# Velocity eigenvalues, mass and energy-sign content of an electron at rest, inferred from velocity moments

## The problem and the data

I want to recover the eigenvalues of the velocity operator, the mass and the negative-energy weight of a free electron at rest in vacuum from a few moments of its velocity. My model is the one-particle Dirac equation, with both signs of the energy kept as states. "At rest" means that the state has the momentum eigenvalue $\mathbf p=0$. I use SI units and take $\hbar$ as known, but I treat the speed $c$ and the mass $m$ in the Hamiltonian as unknown positive parameters.

The data are made for the exercise and rounded as the output of a calculation would be. They refer to five times $t_n=n\tau$, with $n=0,\dots,4$ and $\tau$ = 7 × 10⁻²² s, which I take as free of error. Each row describes the same initial state after undisturbed evolution up to $t_n$. It lists two mean velocity components and the standard deviation of the first:

$$X=\langle v_x\rangle,\qquad Y=\langle v_y\rangle,\qquad D=\sqrt{\langle v_x^2\rangle-\langle v_x\rangle^2}.$$

The unit of velocity is $u$ = 10⁸ m/s, and the entries are rounded to a step $\Delta$ = 0.01 $u$.

| $n$ | $X_n/u$ | $Y_n/u$ | $D_n/u$ |
|---|---|---|---|
| 0 | 1.97 | 0.83 | 2.26 |
| 1 | 0.18 | 2.13 | 2.99 |
| 2 | -1.80 | 1.15 | 2.39 |
| 3 | -1.86 | -1.06 | 2.35 |
| 4 | 0.08 | -2.14 | 3.00 |

Two further values belong to $t=0$. The commutator moment $K=\langle[v_x,v_y]\rangle/2i$ is 6.3 $u^2$, rounded to a step $\Delta_K$ = 0.1 $u^2$. The fourth moment $Q=\langle v_x^4\rangle$ is 80.8 $u^4$, rounded to a step $\Delta_Q$ = 0.1 $u^4$.

## The velocity operator

For a particle of charge $q$ in potentials $\mathbf A(\mathbf x,t)$ and $\phi(\mathbf x,t)$ the Hamiltonian is

$$H=c\,\boldsymbol\alpha\cdot(\mathbf p-q\mathbf A)+\beta mc^2+q\phi .$$

I work in the Dirac representation, built from the Pauli matrices $\sigma_i$:

$$\alpha_i=\begin{pmatrix}0&\sigma_i\\ \sigma_i&0\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \Sigma_i=\begin{pmatrix}\sigma_i&0\\0&\sigma_i\end{pmatrix}.$$

The spin is $\hbar\boldsymbol\Sigma/2$. The index $k$ is summed when it appears with $\epsilon_{ijk}$, and no other repeated index is summed. Block multiplication with the product rule of the Pauli matrices gives

$$\alpha_i\alpha_j=\delta_{ij}+i\epsilon_{ijk}\Sigma_k,\qquad \alpha_i\beta=-\beta\alpha_i,\qquad \beta^2=1. \tag{1}$$

I define the velocity as the Heisenberg derivative of the coordinate $\mathbf x$. The coordinate commutes with the potentials and with the matrices, so the commutator with $H$ comes from $[p_j,x_i]=-i\hbar\delta_{ij}$ alone:

$$v_i=\frac{dx_i}{dt}=\frac{i}{\hbar}[H,x_i]=c\,\alpha_i. \tag{2}$$

The potentials and the mass have dropped out of this operator. They govern its time dependence, which is a unitary transformation and leaves its spectrum unchanged.

**Spectrum.** The matrix $\alpha_i$ is Hermitian and squares to one, so its eigenvalues can only be $+1$ and $-1$. Its trace vanishes, so each occurs twice. Every velocity component therefore has the eigenvalues $+c$ and $-c$, with spectral projectors $(1\pm\alpha_i)/2$. In any normalised state the probabilities of the two values of $v_x$ and the even moments are

$$P_\pm=\frac12\left(1\pm\frac Xc\right),\qquad X^2+D^2=c^2,\qquad Q=c^4. \tag{3}$$

The middle relation lets me infer $c$ without knowing the state.

**Different components.** The antisymmetric part of (1) is

$$[\alpha_i,\alpha_j]=2i\epsilon_{ijk}\Sigma_k,\qquad\text{so that}\qquad K=c^2\langle\Sigma_z\rangle. \tag{4}$$

The symmetric part says that $v_x$ and $v_y$ anticommute. On a common eigenvector the product of their eigenvalues would have to vanish, whereas it is $\pm c^2$. Hence no state has two sharp velocity components.

**Velocity and energy.** From here on I set the potentials to zero. The free Hamiltonian $H_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2$ conserves $\mathbf p$, so I can treat the momentum as a number. By (1), $H_0^2=E^2$ with $E=\sqrt{c^2p^2+m^2c^4}$.

For a chosen component I split $H_0=cp_i\alpha_i+B_i$. The remainder $B_i$ is Hermitian, anticommutes with $\alpha_i$ and squares to $E^2-c^2p_i^2$. It follows that

$$\{H_0,\alpha_i\}=2cp_i,\qquad [H_0,\alpha_i]=2B_i\alpha_i,$$

$$[H_0,\alpha_i]^\dagger[H_0,\alpha_i]=4\left(E^2-c^2p_i^2\right)\ge 4m^2c^4. \tag{5}$$

For $m>0$ the commutator is therefore nonzero at every momentum: the velocity of the free particle is not conserved, although its momentum is.

The projectors on the two signs of the energy are $\Lambda_\pm=(1\pm H_0/E)/2$. Their commutator with $\alpha_i$ follows from this definition, and their diagonal blocks follow when I put the anticommutator between two equal projectors:

$$[\Lambda_\pm,\alpha_i]=\pm\frac{[H_0,\alpha_i]}{2E}\neq0,\qquad \Lambda_\pm v_i\Lambda_\pm=\pm\frac{c^2p_i}{E}\,\Lambda_\pm. \tag{6}$$

A positive-energy state of momentum $\mathbf p$ thus has the mean velocity $c^2\mathbf p/E$, whose magnitude is below $c$. At rest this mean is zero, and (3) gives $P_+=P_-=1/2$ and $D=c$. The same holds for a negative-energy state at rest. The nonzero means in my table therefore require a coherent superposition of both signs of the energy.

## The forward model at rest

At $\mathbf p=0$ the Hamiltonian is $\beta mc^2$ and the projectors are $(1\pm\beta)/2$. The upper two spinor components have energy $+mc^2$, and the lower two have energy $-mc^2$. The wave function is uniform in space, so I take expectation values with a four-spinor of unit norm.

As a premise of the model I take a pure state whose positive-energy part has spin up along $z$ and whose negative-energy part has spin down. The negative-energy weight $w$, with $0<w<1$, and the relative phase $\theta$ are unknown. The solution of the Dirac equation is

$$\psi(t)=\begin{pmatrix}\sqrt{1-w}\;e^{-i\Omega t/2}\\0\\0\\ \sqrt w\;e^{i\theta}e^{i\Omega t/2}\end{pmatrix},\qquad \Omega=\frac{2mc^2}{\hbar}. \tag{7}$$

The matrix elements that connect the two occupied components are $(\alpha_x)_{14}=1$ and $(\alpha_y)_{14}=-i$, while $(\alpha_z)_{14}=0$. With $\psi_1^*\psi_4=\sqrt{w(1-w)}\,e^{i\Phi}$ and $\Phi=\Omega t+\theta$, I get $\langle v_z\rangle=0$ and

$$X=V\cos\Phi,\qquad Y=V\sin\Phi,\qquad V=2c\sqrt{w(1-w)}. \tag{8}$$

The mean velocity rotates counterclockwise in the $xy$ plane at the angular frequency $\Omega$; this is the Zitterbewegung of the state. The matrix $\Sigma_z$ is $+1$ on the first component and $-1$ on the fourth, so (3) and (4) give

$$D=\sqrt{c^2-V^2\cos^2\Phi},\qquad K=c^2(1-2w). \tag{9}$$

## What the data can determine

The means depend on the four parameters $c,m,w,\theta$ through the three combinations $V,\Omega,\theta$. Any $c\ge V$ reproduces them if $w$ and $m$ are adjusted to keep $V$ and $\Omega$ fixed. The means alone therefore give a lower bound on the velocity eigenvalue, and I use the column $D$ to fix its value.

All three columns are unchanged under $w\to1-w$. The commutator moment changes sign under this exchange, so the sign of $K$ selects the branch.

Finally, all the data are unchanged when $\Omega$ increases by a multiple of $2\pi/\tau$ at fixed $c$, $w$ and $\theta$. I remove this ambiguity by the premise $0<\Omega\tau<\pi$, which means that the samples are less than half a period apart.

## Inversion

For each row I form

$$c_n=\sqrt{X_n^2+D_n^2},\qquad V_n=\sqrt{X_n^2+Y_n^2},\qquad \Phi_n=\arg(X_n+iY_n).$$

I take $\Phi_0$ between $-\pi$ and $\pi$ and choose each later angle so that it exceeds the preceding one by less than $\pi$.

| $n$ | $c_n/u$ | $V_n/u$ | $\Phi_n$ (rad) |
|---|---|---|---|
| 0 | 2.9981 | 2.1377 | 0.3987 |
| 1 | 2.9954 | 2.1376 | 1.4865 |
| 2 | 2.9920 | 2.1360 | 2.5731 |
| 3 | 2.9970 | 2.1408 | 3.6596 |
| 4 | 3.0011 | 2.1415 | 4.7498 |

A hat marks an estimate. I average the first two columns and fit a straight line to the third by least squares, using $\sum_n(n-2)^2=10$:

$$\hat c=\frac15\sum_n c_n,\qquad \hat V=\frac15\sum_n V_n,$$

$$\hat\Omega=\frac1{10\tau}\sum_n(n-2)\Phi_n,\qquad \hat\theta=\frac15\sum_n\Phi_n-2\hat\Omega\tau. \tag{10}$$

The amplitude ratio is $r=\hat V/\hat c$ = 0.7137. Since $K$ is positive, (9) puts $w$ below $1/2$. Solving (7) for the mass and (8) for the weight then gives

$$\hat m=\frac{\hbar\hat\Omega}{2\hat c^2},\qquad \hat w=\frac{1-\sqrt{1-r^2}}{2}. \tag{11}$$

## How the rounding errors carry through

I assume that the rounding errors are independent and uniformly distributed over one step. Each table entry then has the error variance

$$s^2=\frac1\Delta\int_{-\Delta/2}^{\Delta/2}\varepsilon^2\,d\varepsilon=\frac{\Delta^2}{12},$$

so that $s$ = 0.00289 $u$. I propagate the errors to first order and evaluate all coefficients on the fitted model, dropping the hats in them. In particular, $\Phi_n$ in a coefficient means $\hat\theta+n\hat\Omega\tau$.

**One row.** Differentiating the three row quantities gives

$$\delta c_n=\frac{X_n\,\delta X_n+D_n\,\delta D_n}{c},\qquad \delta V_n=\cos\Phi_n\,\delta X_n+\sin\Phi_n\,\delta Y_n,$$

$$\delta\Phi_n=\frac{-\sin\Phi_n\,\delta X_n+\cos\Phi_n\,\delta Y_n}{V}.$$

The squared coefficients add up to $1$, $1$ and $1/V^2$, so the variances are $s^2$, $s^2$ and $s^2/V^2$. They are the same in every row, which justifies the equal weights in (10). The errors of $V_n$ and $\Phi_n$ are uncorrelated because their coefficient vectors are orthogonal. Both share $\delta X_n$ with $c_n$, and with $X_n/c=r\cos\Phi_n$ I find

$$\operatorname{Cov}(c_n,V_n)=s^2r\cos^2\Phi_n,\qquad \operatorname{Cov}(c_n,\Phi_n)=-\frac{s^2}{c}\sin\Phi_n\cos\Phi_n.$$

**The fitted quantities.** Different rows are independent. The mean angle and the slope are uncorrelated because $\sum_n(n-2)=0$. The linear combinations (10) therefore have the variances

$$s_c^2=s_V^2=\frac{s^2}{5},\qquad s_\Omega^2=\frac{s^2}{10V^2\tau^2},\qquad s_\theta^2=\left(\frac15+\frac4{10}\right)\frac{s^2}{V^2}. \tag{12}$$

The covariances that I need for (11) are

$$\operatorname{Cov}(\hat c,\hat V)=\frac{s^2rC}{5},\qquad \operatorname{Cov}(\hat c,\hat\Omega)=-\frac{s^2G}{50\,c\tau},$$

$$C=\frac15\sum_n\cos^2\Phi_n,\qquad G=\sum_n(n-2)\sin\Phi_n\cos\Phi_n.$$

For these sampling times $C$ = 0.464 and $G$ = −0.441.

**The mass.** From (11), $\delta m/m=\delta\Omega/\Omega-2\,\delta c/c$. Squaring and averaging gives

$$\frac{s_m^2}{m^2}=\frac{s^2}{10V^2\Omega^2\tau^2}+\frac{4s^2}{5c^2}+\frac{2s^2G}{25c^2\Omega\tau}. \tag{13}$$

The three terms are 1.5 × 10⁻⁷, 7.4 × 10⁻⁷ and −3.0 × 10⁻⁸, and the relative error of the mass is 0.093 %. The largest term comes from the velocity eigenvalue. The rest energy $mc^2=\hbar\Omega/2$ depends on the frequency alone and has the smaller relative error 0.039 %.

For $N$ equally spaced rows, the 5 in the variance of $\hat c$ becomes $N$, and the 10 in that of $\hat\Omega$ becomes $N(N^2-1)/12$. The ratio of the second term of (13) to the first is then $r^2\Omega^2\tau^2(N^2-1)/3$, which is 4.8 for my five rows. A longer record at the same spacing thus reduces the frequency term faster than the eigenvalue term.

**The weight.** The ratio $r$ has the error $\delta r=(\delta V-r\,\delta c)/c$, and (11) gives $\delta w=r\,\delta r/(2\sqrt{1-r^2})$. With the covariance of $\hat c$ and $\hat V$ included,

$$s_r^2=\frac{s^2}{5c^2}\left(1+r^2-2r^2C\right),\qquad s_w=\frac{r\,s_r}{2\sqrt{1-r^2}}. \tag{14}$$

The factor multiplying $s_r$ diverges as $r\to1$, because the amplitude (8) is stationary at $w=1/2$. Linearising the square root therefore presupposes $s_r\ll1-r$. Here $s_r/(1-r)$ = 0.0015.

## The inferred parameters

Equations (10) to (14) give the following values and standard deviations.

| Quantity | Estimate | Standard deviation |
|---|---|---|
| velocity eigenvalue $c$ (m/s) | 2.9967 × 10⁸ | 1.3 × 10⁵ |
| amplitude $V$ (m/s) | 2.1387 × 10⁸ | 1.3 × 10⁵ |
| angular frequency $\Omega$ (1/s) | 1.5536 × 10²¹ | 6 × 10¹⁷ |
| rest energy $mc^2$ (keV) | 511.29 | 0.20 |
| mass $m$ (kg) | 9.1220 × 10⁻³¹ | 8.5 × 10⁻³⁴ |
| negative-energy weight $w$ | 0.14977 | 0.00022 |
| phase $\theta$ (rad) | 0.3985 | 0.0010 |

By (3), the first row describes a distribution of $v_x$ with probability 0.829 at $+c$ and 0.171 at $-c$. As the mean oscillates, these probabilities change while the two eigenvalues stay fixed.

The figure compares the tabulated $X_n$, $Y_n$ and $D_n$ (points) with the model (8) and (9), evaluated at the inferred parameters (curves). The two means oscillate a quarter period apart with the amplitude $\hat V$ = 2.139 $u$. The standard deviation $D$ is smallest where $|X|$ is largest, and it rises to the eigenvalue $\hat c$ = 2.997 $u$ wherever $X$ passes through zero, as $X^2+D^2=c^2$ requires.

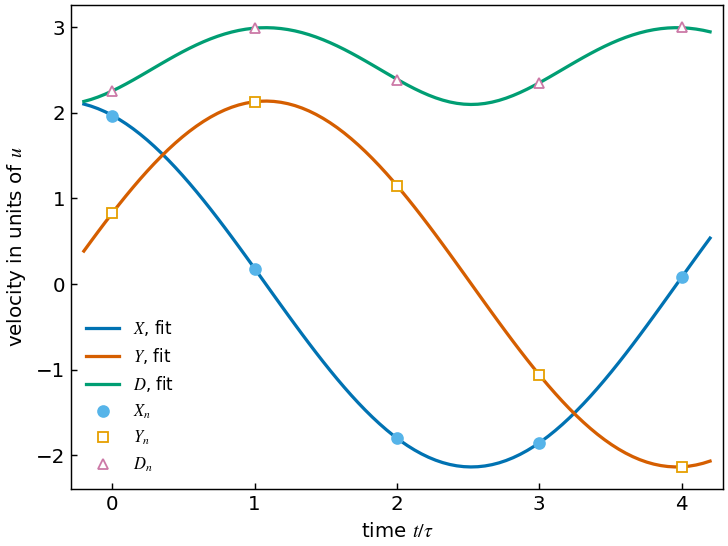

The time integral of the mean velocity (8) is $(V/\Omega)(\sin\Phi,-\cos\Phi)$ plus a constant. It traces a circle of radius

$$\frac V\Omega=\sqrt{w(1-w)}\;\frac{\hbar}{mc},$$

which is 1.38 × 10⁻¹³ m for the inferred parameters. Since $w(1-w)\le1/4$, no choice of the weight makes this radius exceed $\hbar/(2mc)$.

## Checks on the inference

**Bounds without the statistical assumption.** Rounding moves each entry by at most $\Delta/2$, so it moves a point $(X_n,D_n)$ or $(X_n,Y_n)$ by at most $\rho=\Delta/\sqrt2$. By the triangle inequality, each $c_n$ and $V_n$ lies within $\rho$ of its true value, and so do their averages. If the model holds, neither column can spread by more than $2\rho$ = 0.0141 $u$. The differences between largest and smallest entry are 0.0091 $u$ for $c_n$ and 0.0055 $u$ for $V_n$, so both pass.

The true amplitude is at least $\hat V-\rho$, so rounding turns each angle by at most $\eta=\arcsin[\rho/(\hat V-\rho)]$, which is 0.0033 rad. The largest residual of my straight-line fit is smaller, at 0.0015 rad. Because $\sum_n|n-2|=6$, the error of $\hat\Omega$ is at most $3\eta/(5\tau)$, and

$$\frac{\hbar\,[\hat\Omega-3\eta/(5\tau)]}{2(\hat c+\rho)^2}\le m\le\frac{\hbar\,[\hat\Omega+3\eta/(5\tau)]}{2(\hat c-\rho)^2}.$$

This confines the mass to the interval from 9.062 × 10⁻³¹ kg to 9.182 × 10⁻³¹ kg, however the rounding errors are correlated.

**The commutator.** So far I have used $K$ for its sign. Its magnitude gives a second estimate of the weight through (9). The error of $K$ is independent of the table, so

$$w_K=\frac12\left(1-\frac K{\hat c^2}\right),\qquad s_{w_K}^2=\frac{\Delta_K^2}{48c^4}+\frac{K^2s_c^2}{c^6}.$$

I obtain $w_K$ = 0.1492 with a standard deviation of 0.0016. This is less precise than $\hat w$ and differs from it by less than $s_{w_K}$. The commutator moment thus agrees with the value that (4) predicts from the fitted state.

**The two-point spectrum.** The relation $\langle v_x^2\rangle=X^2+D^2$ holds for any distribution, so the column $c_n$ by itself does not show that the distribution sits at two points. The fourth moment tests this through

$$\kappa^2=\frac{\left\langle\left(v_x^2-\langle v_x^2\rangle\right)^2\right\rangle}{\langle v_x^2\rangle^2}=\frac{Q}{\langle v_x^2\rangle^2}-1.$$

As the mean of a square, $\kappa^2$ vanishes if and only if all the probability lies at $v_x=\pm\sqrt{\langle v_x^2\rangle}$. With $c_0$ from the row $n=0$, the rounding limits give

$$\frac{Q-\Delta_Q/2}{(c_0+\rho)^4}-1\le\kappa^2\le\frac{Q+\Delta_Q/2}{(c_0-\rho)^4}-1.$$

The limits are −0.0099 and 0.010, so they include the value zero required by (3). Without any use of the Dirac equation, the data bound the relative spread $\kappa$ of $v_x^2$ at $t=0$ by 0.10.

## Comparison with the generating values

The data were generated from (3), (8) and (9) with the speed of light, 2.99792 × 10⁸ m/s, the electron mass, 9.1094 × 10⁻³¹ kg, and the assumed state parameters $w$ = 0.15 and $\theta$ = 0.4 rad. The weight and phase that I inferred are thus properties of this model state.

Measured in their own standard deviations, my estimates differ from the generating values by -0.9 for $c$, 1.5 for $m$, -1.0 for $w$ and -1.4 for $\theta$. All four lie within two standard deviations, and the electron mass lies inside the interval obtained from the rounding limits.

The inferred eigenvalues $\pm\hat c$ rest on (2) and the algebra (1), and they hold for any state. The mass requires in addition a free particle at $\mathbf p=0$ and the sampling premise $0<\Omega\tau<\pi$. The weight and phase require the pure state (7) with its stated spin orientations.